QUESTION

Where does the fourth root in the coupling of a nanowire resonator come from?

I want to couple an electron in a silicon double quantum dot to a microwave resonator. The resonator is a narrow strip cut from a TiN film 5 nm thick on high-resistivity silicon, open at both ends, with its fundamental mode at 6 GHz. I was told that when kinetic inductance dominates, the impedance is

Z = √( ħR_s / (πΔwc) )

with sheet resistance R_s, superconducting gap Δ, strip width w and capacitance per length c, and that the charge-photon coupling g_c then scales as (R_s/(wΔ))^(1/4). Can someone derive this in two ways that don't lean on each other, and say what each one assumes?

ANSWER

Both statements hold, provided that frequency, c and lever arm stay fixed while R_s, w or Δ changes. The impedance carries one square root, and the vacuum voltage of the mode carries a second one, because it goes as √Z. Together they make the fourth root.

CONVENTIONS AND THE DOT

The elementary charge e is positive. Δ is the minimum energy of one quasiparticle, so breaking a pair costs 2Δ. R_s is the normal-state sheet resistance, R_s = 1/(σ_n d), with σ_n the normal conductivity and d the film thickness. "T far below Tc" is taken as T = 0. Time dependence is exp(−iωt). The resonator has length ℓ and fundamental angular frequency ω, and its open end drives the dot gate.

Let the voltage V at that end shift the detuning of the double dot by eβV, where β is the differential lever arm. The interaction is then (eβV/2)τ_z, with τ_z = ±1 for the electron in the left or right dot. At zero detuning the tunnel coupling makes the eigenstates even and odd superpositions, and τ_z flips one into the other. Writing V = V₀(a + a†), with V₀² the vacuum variance of V, gives

ħg_c = eβV₀/2.   (1)

So two quantities are needed: Z, and V₀ as a function of Z. Each route below finds both.

ROUTE 1: AC CONDUCTIVITY, THEN MODE ENERGY

Step 1. Conductivity. For a dirty superconductor with local response, at T = 0 and ħω < 2Δ, the Mattis–Bardeen formula gives the imaginary part of σ = σ₁ + iσ₂:

σ₂/σ_n = (1/ħω) ∫ dE [E(E+ħω) + Δ²] / { √(Δ²−E²) √((E+ħω)²−Δ²) },

with E running from Δ−ħω to Δ. Put E = Δ − ħωs and u = ħω/Δ. Then s runs from 0 to 1, and without approximation

σ₂/σ_n = (1/u) ∫ ds [(1−us)(1+u(1−s)) + 1] / { √(s(1−s)) √((2−us)(2+u(1−s))) }.

For u → 0 the square bracket tends to 2 and the last root tends to 2. What remains is ∫ ds/√(s(1−s)) = π, so

σ₂ = σ_n πΔ/(ħω).   (2)

Step 2. Inductance. A current density j that obeys E_field = Λ dj/dt has E_field = −iωΛj, which means σ₂ = 1/(ωΛ). Comparison with (2) gives Λ = ħ/(πΔσ_n). For uniform current over the cross-section wd, the kinetic inductance per length is

L_k = Λ/(wd) = ħR_s/(πΔw).   (3)

Step 3. Impedance. When L_k is the whole inductance, the line equations are

∂V/∂x = −L_k ∂I/∂t,   ∂I/∂x = −c ∂V/∂t.

A wave that depends on x − vt satisfies V = L_k v I and I = c v V. Hence v = 1/√(L_k c), and

Z = V/I = √(L_k/c) = √( ħR_s/(πΔwc) ).   (4)

Step 4. Vacuum voltage. Open ends carry no current, so the fundamental has the voltage profile cos(πx/ℓ) and the frequency ω = πv/ℓ. The mode is a harmonic oscillator with ground-state energy ħω/2, and half of that is electric:

∫ (c/2) V₀² cos²(πx/ℓ) dx = cℓV₀²/4 = ħω/4.

So V₀² = ħω/(cℓ). Insert ℓ = πv/ω and cv = 1/Z:

V₀² = ħω²Z/π.   (5)

Step 5. Coupling. Equations (1), (4) and (5) combine to

g_c = (βω/2) √( e²Z/(πħ) ) = (βω/2) [ e⁴R_s/(π³ħΔwc) ]^(1/4).   (6)

At fixed ω, c and β this is g_c ∝ (R_s/(wΔ))^(1/4).

ROUTE 2: ENERGY OF A TWISTED PHASE, THEN VOLTAGE NOISE

This route uses no ac conductivity and no mode energy. It starts from the static energy needed to twist the phase of the condensate.

Step 1. Energy density. Let the pair phase φ have a uniform gradient q along the strip. In the diffusive limit the state is described by an angle θ(ε) at each imaginary energy ε > 0. With N₀ the density of states per spin, D the diffusion constant and λ the dimensionless pairing constant, the Usadel energy density relative to the normal state at T = 0 is

U = N₀Δ²/λ + N₀ ∫ dε [ (ħDq²/2) sin²θ + 2ε(1−cosθ) − 2Δ sinθ ],

with ε running from 0 to the pairing cutoff, which is taken far above Δ. At q = 0, stationarity in θ gives tanθ = Δ/ε, and stationarity in Δ gives the gap equation 1/λ = ∫ dε/√(ε²+Δ²). Putting both back yields U = −N₀Δ²/2, the BCS condensation energy, which confirms the prefactor.

Now switch on a small q. Since U is stationary in θ and in Δ, their changes do not contribute at order q². The explicit q² term, evaluated with the old θ, is the whole change at that order:

δU = N₀ (ħDq²/2) ∫₀^∞ dε Δ²/(ε²+Δ²) = πN₀ħDΔq²/4.

The Einstein relation σ_n = 2e²N₀D removes N₀ and D. Multiplying by the cross-section wd gives the energy per length

δU·wd = Sq²/2,   S = πħΔw/(4e²R_s).   (7)

Step 2. Current. Across a short piece of strip the phase difference changes at the rate 2e/ħ times the voltage drop. The power fed into the piece equals the current times that drop. Equating it to the rate of change of Sq²/2 gives

I = (2e/ħ) S q.   (8)

Step 3. Impedance. Let a step of voltage V travel along the strip at speed v. Two things must be supplied as it advances:

• Charge: each new length needs charge cV per length, so I = cVv.
• Phase twist: behind the front the phase runs at the rate (2e/ħ)V relative to the region ahead, and this twist is laid out over a length that grows at v, so qv = (2e/ħ)V.

Inserting the second condition into (8) gives I = (2e/ħ)²SV/v. Equating this to cVv gives v = (2e/ħ)√(S/c). Therefore

Z = V/I = 1/(cv) = (ħ/2e)/√(Sc) = √( ħR_s/(πΔwc) ),

which is (4) again.

Step 4. Noise at the open end. Feed a current I at angular frequency Ω into one end. It launches a wave of voltage ZI. Each round trip multiplies the wave by r = exp(2iΩℓ/v − 2η), where η > 0 is a small loss that will go to zero. An open end reflects voltage with factor +1, so each returning wave counts twice there:

Z_in = Z(1 + 2r + 2r² + …) = Z(1+r)/(1−r) = iZ cot(Ωℓ/v + iη).

The fundamental sits at ωℓ/v = π. Close to it, cot y ≈ 1/(y−π), and with γ = ηω/π

Z_in ≈ (Zω/π) · i/(Ω − ω + iγ),
Re Z_in ≈ (Zω/π) · γ/((Ω−ω)² + γ²).

The last fraction has area π. As the loss vanishes, the resonance becomes a sharp line with ∫ Re Z_in dΩ = Zω.

The fluctuation–dissipation theorem at T = 0 gives the variance of the end voltage:

⟨V²⟩ = (ħ/π) ∫₀^∞ Ω Re Z_in dΩ.

The contribution of the fundamental is V₀² = (ħ/π)·ω·Zω = ħω²Z/π, the same as (5). With (1), the coupling (6) follows.

NUMBERS FOR A MODEL STRIP

The film thickness and the frequency are yours. The other device values are assumed, so the results belong to this model and are not measured properties of TiN:

• normal resistivity 2.5 × 10⁻⁶ Ω m (assumed)
• gap Δ = 0.5 meV (assumed)
• width w = 100 nm (assumed)
• capacitance per length c = 50 pF/m (assumed)
• differential lever arm β = 0.2 (assumed)

They give:

• R_s = 500 Ω
• L_k = 2100 µH/m
• Z = 6470 Ω
• ℓ = 257 µm
• V₀ = 17.6 µV
• g_c/2π = 425 MHz

Is ħω small enough? Here u = ħω/Δ = 0.0496. Evaluating the full integral of Route 1 at this u gives a σ₂ that lies below (2) by a fraction 1.5 × 10⁻⁴.

Does kinetic inductance dominate? Take thin strip and ground conductors in one plane, with vacuum above and silicon filling the half-space below. In vacuum the field is mirror symmetric, so no field lines cross the open parts of that plane. Adding silicon at fixed voltage leaves the field unchanged and multiplies the charge on the lower faces by ε_r. Hence c = c_vac(1+ε_r)/2. For ideal conductors in vacuum the geometric inductance satisfies L_g c_vac = μ₀ε₀, and the nonmagnetic substrate does not change L_g. This gives

L_g = μ₀ε₀(1+ε_r)/(2c).

With ε_r = 11.7 (compiled room-temperature value, Ioffe Institute, carried over to the cold model), L_g = 1.41 µH/m. That is less than a hundredth of L_k. Keeping L_g would raise Z by a fraction 3.4 × 10⁻⁴.

What does the kinetic part gain? A line with L_g alone, at the same ω, c and β, would have Z = 168 Ω. Since g_c ∝ √Z, your coupling is larger by a factor 6.21.

HOW TO VARY w AT FIXED c

Electrostatic capacitance per length depends on the shape of the cross-section and not on its scale. For conductors treated as infinitely thin, shrinking w and the spacing to ground by the same factor therefore leaves c unchanged. The film thickness stays as it is, so R_s is unchanged too.

Make both lateral dimensions 16 times smaller. L_k rises by 16, Z rises by 4, and g_c doubles. The speed v falls by 4, so the resonator must be 4 times shorter to keep its frequency. If you leave the length alone, ω falls as well and the fourth-root law no longer describes the change in g_c.

The coupling g_c/2π is plotted against the strip width w for the model strip of the previous section, with R_s = 500 Ω, Δ = 0.5 meV, c = 50 pF/m and β = 0.2 held fixed. One curve keeps the frequency at 6 GHz by adjusting the length, and the other keeps the length at 257 µm and lets the frequency change. Narrowing the strip raises the coupling at fixed frequency but lowers it at fixed length, and the curves cross at w = 100 nm, where both describe the same resonator.

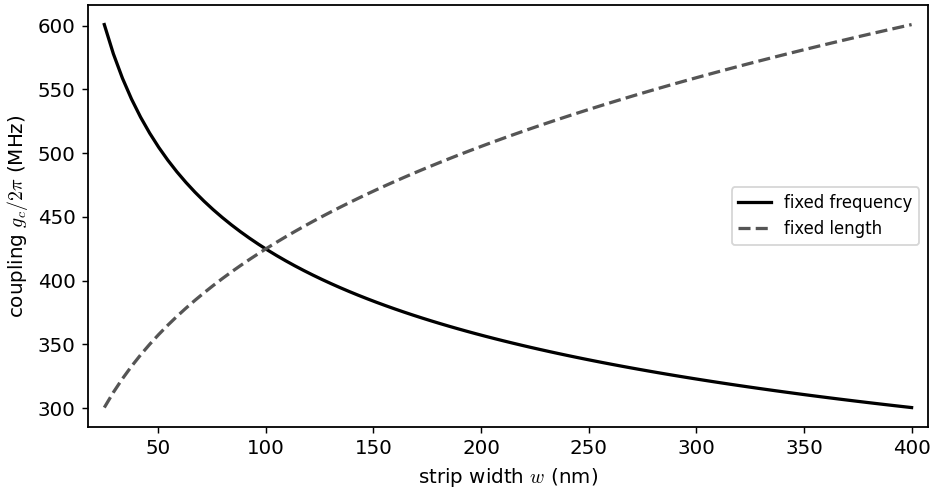

WHAT EACH ROUTE ASSUMES

Both routes:

• BCS pairing with diffusive electrons, ħ/τ ≫ Δ for scattering time τ, and a uniform gap at T = 0.
• Uniform current over the strip's cross-section, and no kinetic inductance in the ground return.
• L_k ≫ L_g.
• A uniform line much longer than its lateral dimensions, with open ends and no added capacitance from the dot gate.
• A detuning linear in V, with the dot at zero detuning.

Route 1 alone:

• Linear, local ac response in the Mattis–Bardeen form, with ħω ≪ Δ to reach (2).
• A lossless mode in its ground state, with its energy shared equally between electric and inductive parts.

Route 2 alone:

• A twist small enough for the q² term, ħDq² ≪ Δ.
• Motion slow enough for the static energy to apply at each instant, which again means ħω ≪ Δ.
• Thermal equilibrium at T = 0 and a loss that tends to zero, so that the fluctuation–dissipation theorem gives the weight of a sharp line.

The agreement therefore checks the factor π in L_k and the factor 1/π in V₀² by separate calculations. It does not test the shared premises, above all BCS pairing in a uniform diffusive film.